# Dissolution of a gas column in a blind via

## The claim and its premises

**Student:** A blind via of depth $H$ is full of nitrogen, and a degassed copper bath stands over its mouth. The claim is that the gas vanishes after

$$t_0=\frac{H^2}{2DRTK_H\left[1-\dfrac{c_b}{K_HP_g}\right]}. \tag{1}$$

But this is diffusion with a moving boundary. Why should the answer contain no error function and no sum over modes?

**Lecturer:** We will get (1) from a model with two nodes and one link between them, and then solve the moving-boundary problem to see what that model leaves out. The premises come first. The via has a uniform cross-section $A$, and its walls neither pass gas nor change shape. The temperature $T$ is uniform. The gas is pure, ideal nitrogen at constant pressure $P_g$, so with the gas constant $R$ its molar concentration is

$$c_g=\frac{P_g}{RT}.$$

Liquid fills the via from the mouth down to a depth $x(t)$, and gas fills the remaining length $H-x$. At the start $x=0$. We treat the meniscus as flat and let the concentration depend on depth and time alone. Dissolved nitrogen is dilute, adds no volume to the liquid, and obeys Fick's law with a constant diffusivity $D$. The solvent does not evaporate.

**Student:** Gas is leaving the column. Why doesn't its pressure fall?

**Lecturer:** Because the liquid is free to follow it. We omit the weight of the liquid in the via and its viscous resistance, so the pressure is fixed by the bath and the meniscus, and a loss of gas appears as a loss of volume.

Two boundary values complete the problem. At the meniscus the liquid is in equilibrium with the gas, and we write Henry's law in its solubility form,

$$c_s=K_HP_g,$$

so that $K_H$ is a concentration per unit pressure. At the mouth the bath holds the concentration at $c_b$. A degassed bath is one with $c_b<c_s$, so the difference $\Delta c=c_s-c_b$ is positive.

## Two nodes and one link

**Student:** Then what is the smallest model?

**Lecturer:** Put one node at the meniscus, with concentration $c_s$, and one at the mouth, with concentration $c_b$. Join them by a link of length $x$ that conducts nitrogen and stores none. The concentration along the link is a straight line, and the molar flux toward the mouth is

$$J=\frac{D\,\Delta c}{x}. \tag{2}$$

The column holds $c_gA(H-x)$ moles and loses $AJ$ moles per unit time. The area cancels, and with a dot for the time derivative,

$$c_g\,\dot x=J. \tag{3}$$

The model has a single dynamical variable, $x$. Combining (2) and (3) gives

$$x\,\dot x=D\varepsilon,\qquad \varepsilon=\frac{\Delta c}{c_g}=RTK_H\left[1-\frac{c_b}{K_HP_g}\right]. \tag{4}$$

The left side is the time derivative of $x^2/2$. Starting from $x=0$,

$$x(t)=\sqrt{2D\varepsilon t}.$$

The gas is gone when $x=H$, which happens at $t_0=H^2/(2D\varepsilon)$. That is (1).

**Student:** The diffusion time over the depth is $H^2/D$. You have divided it by a further factor $2\varepsilon$. What does that factor count?

**Lecturer:** The number $\varepsilon$ compares the extra nitrogen that a volume of bath can take up, $\Delta c$, with the nitrogen in the same volume of gas, $c_g$. The amount to be removed per unit area is $c_gH$. It has to cross a path that grows from zero to $H$, and the mean length of that path, taken over the moles removed, is $H/2$. Dividing $c_gH$ by the flux at that length, $2D\Delta c/H$, gives $t_0$ again.

**Student:** A higher pressure dissolves more gas, so it should shorten the time. Yet for $c_b=0$ the pressure drops out of (1).

**Lecturer:** A higher pressure also puts more gas into a column of the same length. Both $c_s$ and $c_g$ are proportional to $P_g$, and their ratio is $RTK_H$. For $c_b=0$ the two effects cancel and leave

$$t_{\min}=\frac{H^2}{2DRTK_H}.$$

With the saturation ratio $s=c_b/(K_HP_g)$, the general result is $t_0=t_{\min}/(1-s)$. The pressure acts through $s$, and no amount of degassing brings $t_0$ below $t_{\min}$.

## Numbers for a through-silicon via

**Student:** How long is that for a real depth?

**Lecturer:** Take $H$ = 100 µm, $T$ = 300 K, $P_g$ = 100 kPa and $c_b$ = 0.12 mol/m³. For nitrogen in a model copper bath we assume $D$ = 2000 µm²/s and $K_H$ = 0.006 mol/(m³ kPa). The times that follow belong to this model bath.

The gas has $c_g$ = 40.1 mol/m³ and the liquid at the meniscus has $c_s$ = 0.600 mol/m³. Hence $RTK_H$ = 0.0150, $s$ = 0.20 and $\varepsilon$ = 0.0120. The diffusion time $H^2/D$ is 5 s, and the dissolution time is $t_0$ = 209 s. The meniscus advances as follows.

| Depth $x$ | Time of arrival (s) | Speed $D\varepsilon/x$ (µm/s) |
|---|---|---|
| $H/4$ | 13.1 | 0.958 |
| $H/2$ | 52.2 | 0.479 |
| $3H/4$ | 117 | 0.319 |
| $H$ | 209 | 0.239 |

The first half of the column goes in a quarter of the time. The bottom stays dry until $t_0$, so deposition from the bath cannot begin there earlier.

**Student:** And how much does the degassing buy?

**Lecturer:** At $s$ = 0.9 the time is 1670 s, and at $s$ = 0.5 it is 334 s. Our bath gives 209 s, and removing all its nitrogen gives $t_{\min}$ = 167 s. As $s$ approaches 1 the time diverges, because the concentration difference that drives the flux goes to zero.

## More nodes

**Student:** You obtained (1) with a single link. A finer grid might give another coefficient.

**Lecturer:** Divide the liquid into $N$ equal links, with node concentrations $c_0=c_s,\ c_1,\dots,c_N=c_b$. The flux on the link from node $j$ to node $j+1$ is

$$J_j=\frac{ND}{x}\,(c_j-c_{j+1}).$$

If the interior nodes store nothing, all $N$ fluxes have the same value $J$. Add the $N$ equations. The interior concentrations cancel in pairs, leaving $NJ=ND\,\Delta c/x$, which is (2) for every $N$. In the continuum, a flux that is the same at every depth means a constant gradient, so the profile is again the straight line.

This is the quasi-steady premise: at each instant the profile is the steady one for the current length $x$. Under that premise the one-link model is exact, and (1) is the general statement.

**Student:** Then I object to the premise. Your own straight line holds an excess $\Delta c\,x/2$ per unit area above the bath level, and that excess grows with $x$. So the liquid does store nitrogen. It also moves down the via, and you have no convection term.

**Lecturer:** Both effects are missing from (2). The stored excess, divided by the amount $c_gx$ that has left the gas, is $\varepsilon/2$, or 0.599 % in our example. To find the effect on the time we need the full transport equation.

## Storage and the moving liquid

**Lecturer:** Take the liquid to be incompressible and to move as a plug. It then travels with the meniscus, at speed $\dot x$. Measure the distance $y$ upward from the meniscus. In this frame the liquid is at rest and the mouth recedes to $y=x(t)$, so the convection is accounted for by the moving end. Define

$$\theta=\frac{c_s-c}{\Delta c},$$

which is 0 at the meniscus and 1 at the mouth. With subscripts for partial derivatives, Fick's law and the gas balance (3) become

$$\theta_t=D\,\theta_{yy},\qquad \dot x=D\varepsilon\,\theta_y\big|_{y=0}. \tag{5}$$

Now use the coordinate $\xi=y/x$, which runs from 0 to 1 at all times. A time derivative at fixed $y$ equals the derivative at fixed $\xi$ minus $\xi(\dot x/x)\,\partial_\xi$. With the abbreviation $p=x\dot x/D$, equations (5) read

$$\frac{x^2}{D}\,\theta_t-p\,\xi\,\theta_\xi=\theta_{\xi\xi},\qquad p=\varepsilon\,\theta_\xi\big|_{\xi=0}, \tag{6}$$

where $\theta_t$ is now taken at fixed $\xi$.

**Student:** And the one-link model drops the whole left side of the first equation.

**Lecturer:** Yes. That gives $\theta=\xi$ and $p=\varepsilon$, which is (4). If we use $x$ in place of time, $(x^2/D)\,\partial_t$ becomes $p\,x\,\partial_x$. Both dropped terms therefore carry the factor $p$, which by (6) is $\varepsilon$ times the slope $\theta_\xi$ at the meniscus.

To keep them in the smallest way, add one function that vanishes at both ends:

$$\theta=\xi+a(t)\,\xi(1-\xi). \tag{7}$$

Its slope at the meniscus is $1+a$, so $p=\varepsilon(1+a)$. Inserting (7) into the first of equations (6), and taking left side minus right side, leaves the residual

$$\mathcal R=\frac{x^2}{D}\,\dot a\,\xi(1-\xi)-p\,\xi\left[1+a(1-2\xi)\right]+2a.$$

One amplitude allows one condition. We require the integral of $(1-\xi)\mathcal R$ from 0 to 1 to vanish.

**Student:** That weight looks arbitrary. Another weight would give another amplitude.

**Lecturer:** The weight is chosen for the quantity we need, the slope at the meniscus. For any smooth profile with $\theta(0)=0$ and $\theta(1)=1$, integration by parts gives

$$\int_0^1(1-\xi)\,\theta_{\xi\xi}\,d\xi=1-\theta_\xi(0).$$

With this weight, the diffusion term is expressed through that slope whatever the shape of the profile. The other integrals are

$$\int_0^1\xi(1-\xi)^2\,d\xi=\frac1{12},\qquad \int_0^1\xi(1-\xi)\,d\xi=\frac16,\qquad \int_0^1\xi(1-\xi)(1-2\xi)\,d\xi=0.$$

The two-function model is therefore

$$\frac{x^2}{12D}\,\dot a=\frac p6-a,\qquad p=\varepsilon(1+a). \tag{8}$$

For $0<\varepsilon<6$ it has a solution with constant amplitude,

$$a_*=\frac{\varepsilon}{6-\varepsilon},\qquad p_*=\frac{\varepsilon}{1-\varepsilon/6}.$$

A constant $p$ means $x^2=2Dp\,t$, so the column vanishes at

$$t_1=\frac{H^2}{2Dp_*}=t_0\left(1-\frac{\varepsilon}{6}\right)=t_0-\frac{H^2}{12D}. \tag{9}$$

**Student:** That is shorter than $t_0$. I would have expected storage to add a delay.

**Lecturer:** The gas loses nitrogen at the meniscus, and a molecule stored in the liquid has left the gas just as one that has reached the bath has. Liquid enters the via at the low concentration $c_b$ and absorbs nitrogen as it descends. Accordingly $a_*$ is positive, and the gradient at the meniscus is steeper than that of the straight line.

In our example $a_*$ = 0.00200. The time falls from $t_0$ = 208.81 s to $t_1$ = 208.39 s. By (9) the difference, 0.417 s, is one twelfth of the diffusion time and does not depend on the gas content of the bath.

**Student:** You picked the constant solution. Suppose the profile is disturbed on the way down.

**Lecturer:** Write (8) with $x$ as the independent variable:

$$x\,\frac{da}{dx}=2-\frac{12a}{\varepsilon(1+a)}.$$

The derivative of the right side with respect to $a$ is $-12/[\varepsilon(1+a)^2]$, and $1+a_*=1/(1-\varepsilon/6)$. To first order, a small departure from $a_*$ then obeys

$$a-a_*\propto x^{-m},\qquad m=\frac{12}{\varepsilon}\left(1-\frac{\varepsilon}{6}\right)^2.$$

Here $m$ = 998. The disturbance falls by a factor $e$ while the liquid column lengthens by 0.10 %, so the constant solution is stable.

## Comparison with the full solution

**Student:** Two functions are still a truncation. The next one might change the coefficient $1/6$.

**Lecturer:** We can settle that, because (6) has a solution in closed form. Look for a profile that depends on $\xi$ alone, with constant $p=2\lambda^2$ and $\lambda>0$. Then $x=2\lambda\sqrt{Dt}$, which starts at the mouth as required, and

$$\theta_{\xi\xi}=-2\lambda^2\xi\,\theta_\xi.$$

One integration makes $\theta_\xi$ proportional to $e^{-\lambda^2\xi^2}$. A second, with the two boundary values, gives

$$\theta=\frac{\operatorname{erf}(\lambda\xi)}{\operatorname{erf}\lambda},\qquad \operatorname{erf}\lambda=\frac{2}{\sqrt\pi}\int_0^\lambda e^{-u^2}du.$$

The slope at the meniscus is $2\lambda/(\sqrt\pi\operatorname{erf}\lambda)$, so the second of equations (6) becomes

$$\sqrt\pi\,\lambda\operatorname{erf}\lambda=\varepsilon. \tag{10}$$

The left side rises monotonically from zero without bound, so there is one root for each positive $\varepsilon$. The column vanishes at $t_2=H^2/(4\lambda^2D)$, and

$$\frac{t_2}{t_0}=\frac{\varepsilon}{2\lambda^2}=\int_0^1e^{-\lambda^2\xi^2}\,d\xi. \tag{11}$$

There is the error function you asked for. The integrand is below 1 for $\xi>0$, so $t_2<t_0$ for every positive $\varepsilon$. Equation (1) is an upper bound on the time given by this solution.

**Student:** A bound doesn't yet give me the coefficient.

**Lecturer:** Expand the integrand of (11) and integrate term by term:

$$\frac{t_2}{t_0}=1-\frac{\lambda^2}{3}+\frac{\lambda^4}{10}-\dots$$

Since $\varepsilon$ is $2\lambda^2$ times this series, inversion gives $\lambda^2=\varepsilon/2+\varepsilon^2/12+O(\varepsilon^3)$. On substituting, the terms in $\varepsilon^2$ have the coefficient $-1/36+1/40=-1/360$, and

$$\frac{t_2}{t_0}=1-\frac{\varepsilon}{6}-\frac{\varepsilon^2}{360}+O(\varepsilon^3). \tag{12}$$

The one-link model gives the first term, and the two-function model gives the first two. The table compares them with the numerical root of (10), for our via and for two larger trial values of $\varepsilon$. In these units the one-link time is 1 in every row.

| $\varepsilon$ | $\lambda$ | Two functions, $t_1/t_0$ | Full solution, $t_2/t_0$ | $(t_1-t_2)/t_0$ |
|---|---|---|---|---|
| 0.0120 | 0.07745 | 0.998005 | 0.998004 | 4.0 × 10⁻⁷ |
| 0.1 | 0.2255 | 0.983333 | 0.983306 | 2.7 × 10⁻⁵ |
| 1 | 0.7757 | 0.833333 | 0.831008 | 0.0023 |

For our via, (1) exceeds the full result by 0.200 %, and (9) exceeds it by 8.3 × 10⁻⁵ s. In the last row, (1) is too long by 20.3 %. The condition for using (1) is thus $\varepsilon\ll1$. Because $\varepsilon$ cannot exceed $RTK_H$, a gas with $RTK_H\ll1$ meets that condition at every degree of degassing.

The full solution leaves the one-link value slowly and falls steadily below it as $\varepsilon$ grows. The plot shows the three times in units of $t_0$, where they depend on $\varepsilon$ alone, and our via, at $\varepsilon$ = 0.0120, lies where they can hardly be told apart. The two-function result $1-\varepsilon/6$ follows the full solution closely up to about $\varepsilon=3$ and gives too short a time beyond that.

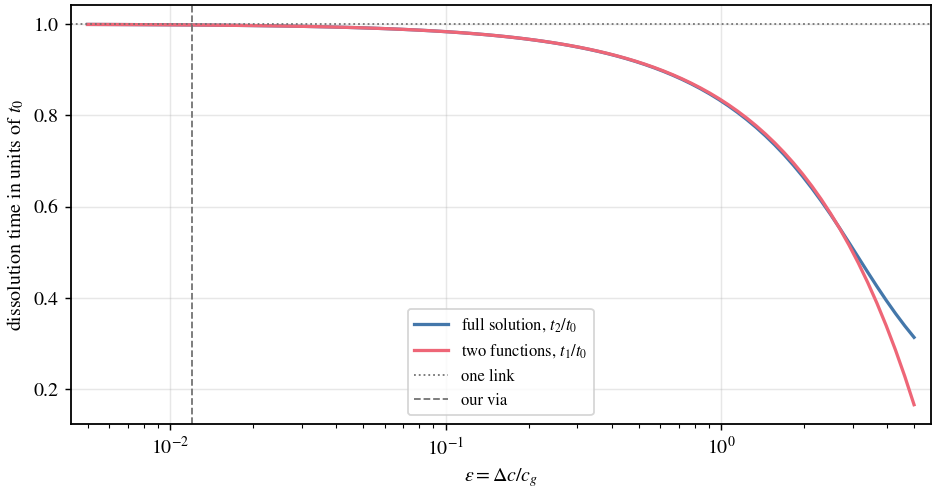

## The start of the motion

**Student:** All three solutions have $x\propto\sqrt t$, so the meniscus starts at infinite speed. Doesn't that spoil the total time?

**Lecturer:** The speed diverges because the link has zero resistance at $x=0$. Give the one-link model a second resistance in series, $1/k$, where $k$ is a constant mass-transfer coefficient for crossing the meniscus or for leaving the mouth. Express it as a length, $\ell=D/k$. The flux becomes $J=D\Delta c/(x+\ell)$, and (3) gives

$$(x+\ell)\,\dot x=D\varepsilon.$$

The initial speed is now finite, $D\varepsilon/\ell$. Integration from 0 to $H$ gives

$$t_\ell=\frac{H^2+2\ell H}{2D\varepsilon}=t_0\left(1+\frac{2\ell}{H}\right). \tag{13}$$

This tends to $t_0$ as $\ell\to0$, so the infinite initial speed does no harm to the total. Equation (13) also defines what it means for diffusion through the liquid in the via to be the limiting step: $2\ell\ll H$. For an assumed $\ell$ = 5 µm the time is 230 s. That increase, 20.9 s, is larger than the storage correction in (9) and has the opposite sign.

**Student:** One more objection. If the liquid wets the wall, capillarity compresses the gas and pulls the meniscus in before anything dissolves.

**Lecturer:** Keep the flat meniscus for the diffusion path, but let its curvature set the pressure. For a cylindrical via of radius $r$, a surface tension $\sigma$, a fixed contact angle $\phi$ measured through the liquid, and a bath pressure $P_a$, the Young–Laplace law gives

$$P_g=P_a+\frac{2\sigma\cos\phi}{r}.$$

This does not depend on $x$, so the premise of constant pressure survives in a uniform via. What changes is the starting point. If the via was filled with gas at $P_a$ and is compressed isothermally before any gas dissolves, Boyle's law puts the meniscus at $x_0=H(1-P_a/P_g)$. Integrating (4) from there gives

$$t=\frac{H^2-x_0^2}{2D\varepsilon}, \tag{14}$$

with $\varepsilon$ evaluated at the raised pressure.

Take $P_a$ = 100 kPa, and assume $r$ = 5 µm and $\sigma\cos\phi$ = 0.03 N/m. Then $P_g$ = 112 kPa and $x_0$ = 10.7 µm, and our degassed bath removes the column in 201 s. A bath saturated at its own pressure, $c_b=K_HP_a$, now dissolves the column too, because $P_g>P_a$ keeps $\varepsilon$ positive. It needs 1540 s.

**Student:** So (1) is the case $x_0=0$ of (14), the case $\ell=0$ of (13), and the leading term of (12).

**Lecturer:** Yes. It holds for a uniform via with an ideal gas at constant pressure reaching from mouth to bottom, Henry equilibrium at the meniscus, a fixed concentration $c_b<K_HP_g$ at the mouth, and one-dimensional quasi-steady diffusion between them. Under those premises two nodes and one link give it exactly. When storage and plug flow are included, the time is shorter by the fraction $\varepsilon/6$ to first order in $\varepsilon$.